\section*{Instantaneous following and the first correction to the adiabatic admixture}

\subsection*{Statement}

Let the nuclei follow a prescribed smooth path $R(t)$ with velocity $v=\dot R$. Let the electronic space be spanned by two real orthonormal eigenstates $\phi_1,\phi_2$ of a smooth Hamiltonian $H(R)$, with a gap $\Delta=E_2-E_1>0$ bounded away from zero. Write $\psi=c_1\phi_1+c_2\phi_2$ and define
\begin{equation}
F=\Big\langle\phi_2\Big|\frac{d\phi_1}{dR}\Big\rangle,\qquad
\gamma=\frac{\hbar vF}{\Delta},\qquad
L=\frac{\hbar}{\Delta}\frac{d}{dt}.
\end{equation}
Orders in velocity are counted by slowing down a fixed path, so $\gamma$ and $L$ each carry one order. The system starts in $\phi_1$, in a region where $\gamma$ and all its derivatives vanish. To first order the admixture $r=c_2/c_1$ is
\begin{equation}\label{eq:first}
r=i\gamma=\frac{i\hbar vF}{E_2-E_1}.
\end{equation}
It is small when the Massey parameter $\xi=1/|\gamma|=\Delta\,a/(\hbar|v|)$, with $a=1/|F|$, is large.

Equation~\eqref{eq:first} assumes \emph{instantaneous following}: at each moment $r$ takes the stationary value that belongs to the current $\gamma$. Without this assumption the admixture and the upper-state population $P=|c_2|^2$ are
\begin{equation}\label{eq:r}
r=i\gamma-L\gamma-i\left(L^2\gamma+\gamma^3\right)+O(v^4),
\end{equation}
\begin{equation}\label{eq:P}
P=\gamma^2+(L\gamma)^2-2\gamma L^2\gamma-3\gamma^4+O(v^6).
\end{equation}
The first correction to the amplitude, $-L\gamma$, is in quadrature with the leading term.

At the centre of an ionic--covalent crossing with constant coupling, where $\xi=\xi_0$,
\begin{equation}\label{eq:centre}
P=\frac{1}{\xi_0^2}\left[1+\frac{C}{\xi_0^2}+O(\xi_0^{-4})\right],\qquad C=21+p^2-8q.
\end{equation}
The numbers $p$ and $q$, defined in Eq.~\eqref{eq:f}, vanish if the crossing is swept at a uniform rate. The correction is small for $\xi_0^2\gg|C|$. For a model of Na + Cl at 300 K, with an assumed ion-pair energy of 1.5 eV and an assumed coupling of 50 meV, it amounts to 4.9\,\% of the leading term.

\subsection*{Where the assumption enters}

Real orthonormal states obey $\langle\phi_j|d\phi_j/dR\rangle=0$ and $\langle\phi_1|d\phi_2/dR\rangle=-F$. Projecting $i\hbar\dot\psi=H\psi$ on them gives
\begin{equation}
i\hbar\dot c_1=E_1c_1+i\hbar vF\,c_2,\qquad
i\hbar\dot c_2=E_2c_2-i\hbar vF\,c_1.
\end{equation}
By the quotient rule $i\hbar\dot r=\Delta\,r-i\hbar vF(1+r^2)$, or
\begin{equation}\label{eq:riccati}
r=i\gamma+iLr+i\gamma r^2.
\end{equation}
Instantaneous following is the omission of $iLr$. The remaining quadratic equation has the small root $r=i\gamma-i\gamma^3+\dots$, whose leading term is Eq.~\eqref{eq:first} and whose population is $\gamma^2-3\gamma^4+\dots$. Since $r$ is of first order, the omitted term is of second order, one order lower than $i\gamma r^2$.

\subsection*{Proof of the correction}

Insert $r=\sum_n r_n$, with $r_n$ of order $v^n$, into Eq.~\eqref{eq:riccati}. Equating orders gives $r_1=i\gamma$ and, for $n\ge2$,
\begin{equation}\label{eq:rec}
r_n=iLr_{n-1}+i\gamma\sum_{k=1}^{n-2}r_kr_{n-1-k}.
\end{equation}
Hence $r_2=-L\gamma$ and $r_3=-iL^2\gamma-i\gamma^3$, which is Eq.~\eqref{eq:r}. By the adiabatic theorem for a smooth Hamiltonian with a gap, this series is the asymptotic expansion of the solution with the stated initial condition.

Induction on Eq.~\eqref{eq:rec} shows that odd orders are imaginary and even orders real, so $|r|^2$ contains even powers of $v$ alone:
\begin{equation}
|r|^2=\gamma^2+(L\gamma)^2-2\gamma L^2\gamma-2\gamma^4+O(v^6).
\end{equation}
Normalisation gives $P=|r|^2/(1+|r|^2)$ and thus Eq.~\eqref{eq:P}. The third-order amplitude is needed because $r_1r_3$ is of the same order as $r_2^2$.

\subsection*{The ionic crossing}

Take an ionic and a covalent basis state, both independent of $R$, with a constant coupling $V>0$. The covalent energy is zero. The ionic energy is $W-k_e/R$, where $k_e=e^2/(4\pi\varepsilon_0)$ and $W$ is the energy of the separated ion pair. The two levels cross at $R_c=k_e/W$ with slope difference $s=W^2/k_e$. In the order (ionic, covalent),
\begin{equation}
H=V\begin{pmatrix}-2u&1\\1&0\end{pmatrix},\qquad u=\frac{1}{2}\frac{k_e/R-W}{V}.
\end{equation}
With $\theta=\pi/2+\arctan u$ the eigenstates are $\phi_1=(\sin\frac\theta2,-\cos\frac\theta2)$ and $\phi_2=(\cos\frac\theta2,\sin\frac\theta2)$, and
\begin{equation}
E_1=-V\left(u+\sqrt{1+u^2}\right),\quad
\frac{\Delta}{V}=2\sqrt{1+u^2},\quad
vF=\frac{\dot\theta}{2}=\frac{\dot u}{2(1+u^2)}.
\end{equation}
On the incoming passage $\dot u>0$. At the centre $u=0$ the speed is $v_0$ and $\dot u_0=\frac{1}{2}sv_0/V$, so that
\begin{equation}\label{eq:xi}
\xi_0=\frac{4V}{\hbar\dot u_0}=\frac{8V^2}{\hbar sv_0}.
\end{equation}
Describe the variation of the sweep rate by
\begin{equation}\label{eq:f}
f=\dot u/\dot u_0,\qquad f^2=1+pu+qu^2+\dots
\end{equation}
Then
\begin{equation}
\gamma=\frac{f}{\xi_0(1+u^2)^{3/2}},\qquad
L=\frac{2f}{\xi_0\sqrt{1+u^2}}\frac{d}{du},
\end{equation}
\begin{equation}
L\gamma=\frac{1}{\xi_0^2}\left[\frac{d(f^2)/du}{(1+u^2)^2}-\frac{6uf^2}{(1+u^2)^3}\right].
\end{equation}
At $u=0$ this gives $L\gamma=p/\xi_0^2$ and $L^2\gamma=(4q-12)/\xi_0^3$. Equation~\eqref{eq:r} becomes
\begin{equation}\label{eq:r0}
r=\frac{i}{\xi_0}\left[1+\frac{ip}{\xi_0}+\frac{11-4q}{\xi_0^2}+\dots\right],
\end{equation}
and Eq.~\eqref{eq:P} becomes Eq.~\eqref{eq:centre}. Of the coefficient $C$, the part $-3$ is already present under instantaneous following, and the part $C+3$ comes from dropping it.

Prescribe a head-on path on the lower curve, $\mu v^2/2+E_1=E$, with reduced mass $\mu$ and total energy $E>0$. Then $v_0=\sqrt{2(E+V)/\mu}$. Since $|du/dR|\propto(W+2uV)^2$,
\begin{equation}
f^2=(1+\lambda u)^4\left[1+\eta\left(u+\sqrt{1+u^2}-1\right)\right],\qquad
\lambda=\frac{2V}{W},\quad \eta=\frac{V}{E+V},
\end{equation}
and expansion in $u$ yields
\begin{equation}\label{eq:pq}
p=4\lambda+\eta,\qquad q=6\lambda^2+4\lambda\eta+\frac{\eta}{2}.
\end{equation}

\subsection*{Closed form for a uniform sweep}

For $u=\dot u_0t$, starting at $t\to-\infty$, the series can be compared with a closed form. Remove the trace of $H$, which changes a common phase, and put $\tau=(2\dot u_0V/\hbar)^{1/2}t$ and $\delta=\xi_0/8$. With primes for $d/d\tau$, the ionic and covalent amplitudes obey
\begin{equation}
ib_I'=-\frac{\tau}{2}b_I+\sqrt\delta\,b_C,\qquad
ib_C'=\sqrt\delta\,b_I+\frac{\tau}{2}b_C,
\end{equation}
so that $b_I''+(\delta-i/2+\tau^2/4)b_I=0$. The solution that vanishes as $\tau\to-\infty$ is proportional to the parabolic cylinder function $D_\nu(z)$ with $\nu=-1-i\delta$ and $z=-e^{i\pi/4}\tau$. Its logarithmic derivative with respect to $z$ at $z=0$ is $-\sqrt{2}\Gamma(\frac{1-\nu}{2})/\Gamma(-\frac\nu2)$. The first amplitude equation then gives $b_C/b_I=-\rho$ at the centre, and projection on $\phi_1,\phi_2$ gives
\begin{equation}\label{eq:closed}
r=\frac{1-\rho}{1+\rho},\qquad
\rho=\frac{\Gamma(1+y)}{\sqrt y\,\Gamma(\frac12+y)},\qquad y=\frac{i\xi_0}{16},
\end{equation}
with the principal root. Stirling's series, $\ln\rho=1/(8y)-1/(192y^3)+\dots$, turns $r=-\tanh(\frac12\ln\rho)$ into $i/\xi_0+11i/\xi_0^3+\dots$. This is Eq.~\eqref{eq:r0} with $p=q=0$.

\subsection*{Size for Na + Cl}

Masses of 22.99 amu and 35.45 amu give $\mu=13.9$ amu. Set $E=k_BT=25.9$ meV at $T=300$ K. The assumed $W=1.5$ eV gives $R_c=9.60$~\AA{} and $s=0.156$ eV/\AA. The four couplings in the table are also assumed, so the results are those of the model. Columns two to five follow from the path and Eqs.~\eqref{eq:xi}, \eqref{eq:pq} and \eqref{eq:centre}. The last two columns give the relative correction to $P$ for a uniform sweep with the same $\xi_0$, from the series and from Eq.~\eqref{eq:closed}.

\begin{center}
\begin{tabular}{ccccccc}
\hline
$V$ (meV) & $v_0$ (km/s) & $\xi_0$ & $C$ & $C/\xi_0^2$ & $21/\xi_0^2$ & $\xi_0^2P-1$ \\
\hline
10 & 0.704 & 1.10 & 19.9 & 16.3 & 17.2 & −0.748 \\
30 & 0.879 & 7.96 & 18.6 & 0.293 & 0.331 & 0.264 \\
50 & 1.02 & 19.0 & 17.6 & 0.0489 & 0.0583 & 0.0779 \\
100 & 1.32 & 58.9 & 15.3 & 0.0044 & 0.0060 & 0.0062 \\
\hline
\end{tabular}
\end{center}

At $V=50$ meV the first-order population at the centre is 0.278\,\%. The term $-L\gamma$ turns the phase of $r$ by $p/\xi_0=0.049$ rad. Dropping instantaneous following raises $P$ by 5.7\,\% of its first-order value, and the term $-3\gamma^4$ lowers it by 0.8\,\%, leaving 4.9\,\%. For the uniform sweep at this $\xi_0$, the closed-form deviation is 1.3 times the first correction.

At $V=100$ meV the two uniform-sweep entries agree to within one part in twenty. At $V=10$ meV the correction exceeds the leading term, and the two uniform-sweep entries have opposite signs, so the truncated series does not describe that case.

How large must $\xi_0$ be for the first correction to describe the population at the centre? The plot shows $\xi_0^2P-1$ for a uniform sweep ($p=q=0$) from Eq.~\eqref{eq:closed}, together with the first correction $21/\xi_0^2$ and the term $-3/\xi_0^2$ of instantaneous following; vertical lines mark $\xi_0$ for the three larger couplings in the table. The closed form passes through a maximum, crosses $21/\xi_0^2$ and approaches it from above, coming within one part in twenty by $\xi_0=58.9$, whereas instantaneous following gives a correction of the wrong sign.

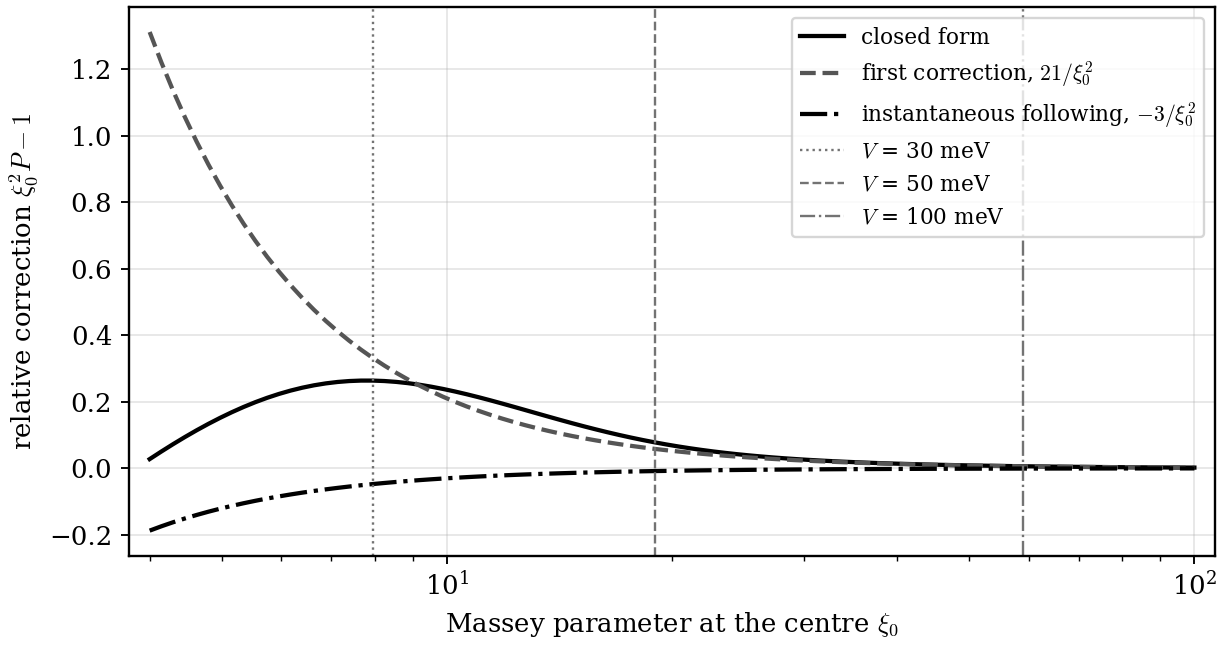

\subsection*{Mass scaling}

Let $\kappa=(m_e/\mu)^{1/4}$. At fixed $E$, $V$ and $W$, the numbers $p$ and $q$ are independent of mass and $\xi_0\propto\kappa^{-2}$. In the collision the admixture therefore scales as $\kappa^2$, its first correction as $\kappa^4$, and the relative correction to $P$ as $\kappa^4$.

For a bound vibration $v=v_m\cos\omega t$ at constant $F$ and $\Delta$, write $\gamma=\gamma_m\cos\omega t$. Equation~\eqref{eq:rec} gives $r_2=(\hbar\omega/\Delta)\gamma_m\sin\omega t$. If $F$, $\Delta$ and the force constant are independent of mass and the vibrational energy is a fixed multiple of $\hbar\omega$, then $\omega\propto\kappa^2$ and $v_m\propto(\omega/\mu)^{1/2}\propto\kappa^3$. The admixture then scales as $\kappa^3$ and its first correction as $\kappa^5$.